From site exchanges to the Cahn-Hilliard equation: bcc Fe-Cu

This guide starts from atoms that swap places on a lattice and ends with a partial differential equation for the composition. At each "Predict" line, cover what follows and write down your own next step first.

Premises and conventions

1. The lattice is rigid, body-centred cubic and periodic, with cube edge a. Each site holds one Fe or one Cu atom, and there are no vacancies. Each site has z = 8 nearest neighbours at distance r = √3 a/2, reached by the vectors d = (±a/2, ±a/2, ±a/2).
2. Energy resides in nearest-neighbour pairs: V_FF for Fe-Fe, V_CC for Cu-Cu and V_FC for Fe-Cu. These energies depend neither on composition nor on temperature.
3. In the mean-field approximation the occupations of different sites are statistically independent. The state is then given by the probabilities c_i that site i holds Cu.
4. Neighbouring Fe and Cu atoms exchange places directly, at rates that obey detailed balance. The rate prefactor ν is the same for every bond.
5. The composition varies smoothly over a length L much larger than r. The chemical potential is expanded through second order in gradients, and the exchange law to its leading order.

Energies are per atom, kT is Boltzmann's constant times temperature, and q denotes a wave number. A sum over d runs over all 8 neighbour vectors.

Step 1. The energy of one bond

By independence, the bond between sites i and j has the mean energy

c_i c_j V_CC + (1−c_i)(1−c_j) V_FF + [c_i(1−c_j) + c_j(1−c_i)] V_FC.

Call the last bracket X = c_i + c_j − 2c_i c_j; it is the probability of an unlike pair. Then c_i c_j = (c_i + c_j − X)/2 and (1−c_i)(1−c_j) = 1 − (c_i + c_j + X)/2. Inserting both gives

bond energy = V_FF [1 − (c_i+c_j)/2] + V_CC (c_i+c_j)/2 + wX, with w = V_FC − (V_FF + V_CC)/2.

Predict: which of these terms can influence how a fixed amount of Cu arranges itself?

Only the term wX can. Every site belongs to z bonds, so the other terms add up to (z/2)[V_FF Σ(1−c_i) + V_CC Σc_i], where the sums run over the sites. Exchanges conserve Σc_i, so this is a constant, and we drop it. Positive w means that unlike pairs cost energy.

Step 2. Separate the local part from the differences

We want a term that depends on one site at a time and a term that vanishes in a uniform alloy. Add and subtract squares:

X = c_i(1−c_i) + c_j(1−c_j) + (c_i − c_j)².

Sum wX over all bonds. Each local term c_i(1−c_i) appears z times, once for each bond of its site. With Ω = zw the pair energy is

E = Σ_i Ω c_i(1−c_i) + w Σ_bonds (c_i − c_j)².

The entropy of independent sites is −k Σ_i [c_i ln c_i + (1−c_i) ln(1−c_i)]. The free energy F = E − TS is therefore

F = Σ_i f(c_i) + w Σ_bonds (c_i − c_j)²,

f(c) = Ω c(1−c) + kT [c ln c + (1−c) ln(1−c)].

No smoothness has been used so far.

Step 3. The gradient energy

Predict: the squared differences will become a constant times r²|∇c|². Will the constant per atom be Ω, Ω/3 or Ω/6?

Replace the sum over bonds by half the sum over sites and neighbour vectors, because each bond is met from both its ends. The energy per atom from differences is

(w/2) Σ_d [c(x+d) − c(x)]².

The Taylor series of the difference starts with d·∇c + (1/2)(d·∇)²c. In its square, the first term is (d·∇c)². The next term is cubic in d and cancels between d and −d. To second order we need

Σ_d (d·∇c)² = Σ_d Σ_αβ d_α d_β (∂_α c)(∂_β c), where α and β run over x, y, z.

For bcc, d_α² = a²/4 for every neighbour, so Σ_d d_α² = za²/4. For α ≠ β, the products d_α d_β are positive as often as negative and sum to zero. Since r² = 3a²/4, this reads

Σ_d d_α d_β = (z r²/3) δ_αβ,

where δ_αβ is 1 for equal indices and 0 otherwise. The gradient energy per atom is then

(w/2)(z r²/3)|∇c|² = (Ω r²/6)|∇c|² = (κ/2)|∇c|², with κ = Ω r²/3.

So the constant asked for is Ω/6: one factor 1/2 comes from sharing bonds, and the factor 1/3 from averaging over directions. Writing the coefficient as κ/2 puts Ω/3 into κ. Any set of z equally long neighbour vectors that contains −d with every d, and has the same form of second-moment sum, gives the same κ in terms of Ω and r.

The free energy per atom is thus

Ω c(1−c) + kT [c ln c + (1−c) ln(1−c)] + (κ/2)|∇c|².

Step 4. The chemical potential

Exchange replaces Fe by Cu at one site and Cu by Fe at another. The relevant potential is therefore the difference between the Cu and Fe potentials, μ_i = ∂F/∂c_i. Split it into energy and entropy:

μ_i = u_i + kT ln[c_i/(1−c_i)], with u_i = ∂E/∂c_i = w Σ_j (1 − 2c_j),

where j runs over the neighbours of i. The formula for u_i follows from E = w Σ_bonds [c_i(1−c_j) + c_j(1−c_i)].

Predict: the energy part at site i contains only the compositions of the neighbours. How can it produce a term in the local composition c_i?

Smoothness makes the connection. Expand c_j about site i. The linear terms cancel between d and −d, and the second-moment sum gives

Σ_j c_j = z c + (z r²/6)∇²c.

Hence u = Ω(1−2c) − (Ω r²/3)∇²c, and

μ = f′(c) − κ∇²c,

f′(c) = Ω(1−2c) + kT ln[c/(1−c)].

This κ agrees with Step 3. Varying the integral of f + (κ/2)|∇c|², with periodic boundaries, also gives f′ − κ∇²c, because integration by parts turns κ∇c·∇δc into −κ(∇²c)δc.

Step 5. Exchange rates with detailed balance

A Cu atom can move from i to j if i holds Cu and j holds Fe. By independence this has probability c_i(1−c_j). The move changes the mean-field energy by u_j − u_i per transferred atom. Detailed balance requires the forward rate divided by the reverse rate to be exp[(u_i−u_j)/kT]. Premise 4 is met by dividing this factor equally between the two directions:

J_ij = ν { c_i(1−c_j) exp[(1/2)(u_i−u_j)/kT] − c_j(1−c_i) exp[−(1/2)(u_i−u_j)/kT] }.

J_ij is the net number of Cu atoms passing from i to j per unit time.

Predict: can you write this so that it visibly vanishes when μ_i = μ_j?

Take out the geometric mean of the two occupation factors. With m_i = c_i(1−c_i), their product is m_i m_j, and their ratio supplies the logarithms in μ_i − μ_j. Therefore

J_ij = 2ν √(m_i m_j) sinh[(1/2)(μ_i − μ_j)/kT].

Equal chemical potentials stop the net exchange on each bond separately. Moreover, dF/dt = Σ_i μ_i dc_i/dt = −Σ_bonds (μ_i−μ_j)J_ij. Since sinh has the sign of its argument, no term of this last sum is negative, and F cannot increase.

Step 6. From bond currents to a mobility

For smooth fields μ_i − μ_j is small compared with kT. To leading order, sinh y = y, so

J_ij = (ν/kT) √(m_i m_j) (μ_i − μ_j).

Conservation of Cu at site i reads dc_i/dt = −Σ_j J_ij, that is,

dc_i/dt = (ν/kT) Σ_j √(m_i m_j) (μ_j − μ_i).

Predict: what happens when the terms for d and −d are combined?

They form a difference of currents, which becomes a divergence. Let m(x) = c(1−c). At the midpoint of a bond, √(m_i m_j) equals m up to second order in r, and μ(x+d) − μ(x) equals d·∇μ up to third order. The pair d, −d therefore contributes

[m d·∇μ] at x+d/2 minus [m d·∇μ] at x−d/2 = d·∇(m d·∇μ)

to leading order. Summing over pairs is half of summing over all d. The second-moment sum then gives

∂c/∂t = (ν/kT)(1/2)(z r²/3) ∇·(m∇μ).

Define D = z ν r²/6, which for bcc is D = νa². The result is

∂c/∂t = ∇·(M∇μ), with M = D c(1−c)/kT.

Detailed balance fixed the ratio of the rates. The common prefactor ν made D independent of composition; a prefactor that varied with composition would carry its variation into D. To see what D means, neglect the κ term: the flux is then −M f″∇c, and

M f″ = D [1 − 2c(1−c)Ω/kT].

This tends to D when c tends to zero, so D is the diffusivity of dilute Cu in this model.

Step 7. The Cahn-Hilliard equation

Insert μ from Step 4:

∂c/∂t = ∇·{ [D c(1−c)/kT] ∇( Ω(1−2c) + kT ln[c/(1−c)] − κ∇²c ) }, with κ = Ω r²/3.

This is the Cahn-Hilliard equation of the lattice model, with its free energy, gradient coefficient and mobility expressed through Ω, r, ν and T.

Step 8. Which waves grow?

Add a small wave to a uniform alloy: c = c₀ + A exp(Rt) cos(q·x). To first order in A, the chemical potential changes by (f″ + κq²) times the wave, where

f″ = [kT − 2c₀(1−c₀)Ω]/[c₀(1−c₀)].

The mobility can be taken at c₀, because ∇μ is already of first order. Each of the two remaining derivatives supplies a factor q, so

R(q) = −[D c₀(1−c₀)/kT] q² (f″ + κq²).

Predict: what sign must f″ have for growth, and which wave then wins?

With Ω positive, growth requires f″ < 0, or 2c₀(1−c₀)Ω > kT. Setting dR/d(q²) = 0 gives f″ + 2κq² = 0. The fastest wave has

q_m² = −f″/(2κ), wavelength λ_m = 2π/q_m,

R_m = [D c₀(1−c₀)/kT] (f″)²/(4κ).

Step 9. Check against the lattice

The same linear problem can be solved without smoothing. Take q along a cube edge and let θ = qa/2. For every neighbour cos(q·d) = cos θ, while the sine parts cancel between d and −d. The neighbour sum of differences therefore multiplies a wave by G = −8(1−cos θ). From u_i in Step 4, the change of μ is (f″ − 2wG) times the wave, and the linearised exchange law gives

R_lattice = [ν c₀(1−c₀)/kT] G (f″ − 2wG).

Now expand: G = −4θ² + θ⁴/3 to fourth order. The θ² term reproduces the q² term of R(q). At order θ⁴ the bracket G(f″ − 2wG) contains −4θ⁴Ω, which is the κ term, and f″θ⁴/3, which the leading-order exchange law omitted. The omitted part is smaller than the κ term by the factor (1/12)|f″|/Ω. This ratio tends to zero as f″ approaches zero, at the edge of the unstable range.

Predict: does the maximum growth rate change on the lattice?

Treat G as the variable. The product G(f″ − 2wG) is largest at G = f″/(4w), where it equals (f″)²/(8w). With D = νa² and κ = Ωa²/4, R_m of Step 8 gives the same value. The peak keeps its height and shifts in wave number.

Numerical illustration: a bcc Fe-Cu layer

Consider the interior of a bcc Fe-Cu layer in a metal stack, treated as an unbounded lattice obeying the five premises. The temperature is 800 K and the Cu fraction is c₀ = 0.2. The model parameters are assumed: cube edge a = 0.29 nm, interaction Ω = 0.25 eV and diffusivity D = 10⁻²⁰ m²/s. The results below belong to this model.

The neighbour distance is r = √3 a/2 = 0.251 nm, and the gradient coefficient is

κ = Ω r²/3 = 0.00526 eV nm².

For stability, compare 2c₀(1−c₀)Ω = 0.0800 eV with kT = 0.0689 eV. The first is larger, so the uniform layer is unstable. Its curvature is f″ = −0.0691 eV.

The fastest-growing wave has

q_m = √[−f″/(2κ)] = 2.56 nm⁻¹, λ_m = 2π/q_m = 2.45 nm.

Its amplitude grows by a factor e in the time 1/R_m = 190 s.

On the lattice, the fastest wave along a cube edge has a wavelength of 2.44 nm. The two wavelengths differ by 0.6 percent. The omitted fourth-order part is 0.023 of the κ term. In this model layer, composition waves of about 9.8 neighbour distances therefore lead the separation into Cu-rich and Fe-rich regions while their amplitude is small.

Step 9 is illustrated by plotting R(q) and R_lattice against q along a cube edge, with T = 800 K, c₀ = 0.2, a = 0.29 nm, Ω = 0.25 eV and D = 10⁻²⁰ m²/s held fixed. The two curves nearly coincide up to their peaks, which have the same height and lie close to q_m = 2.56 nm⁻¹. At larger q they separate, and the lattice rate falls to zero at a slightly larger wave number.

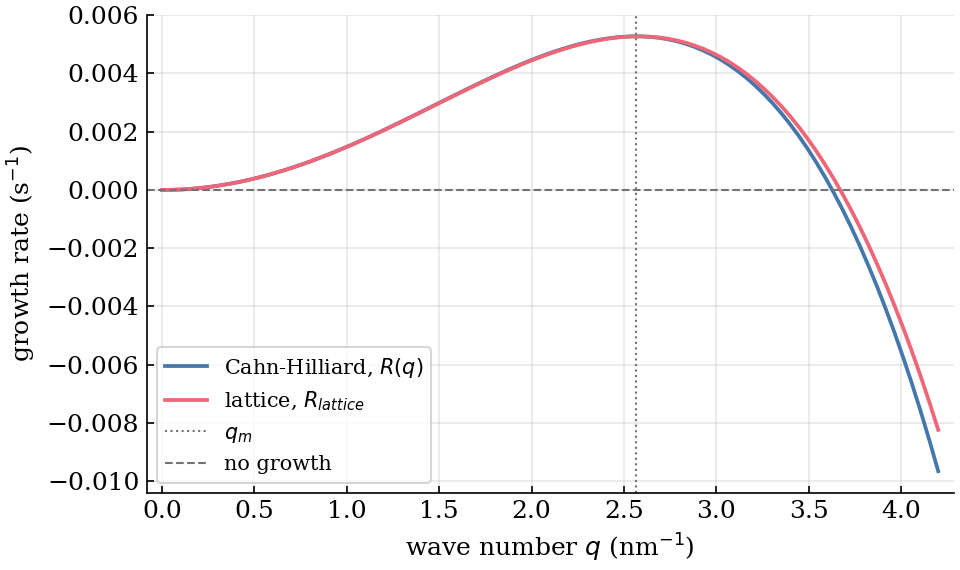

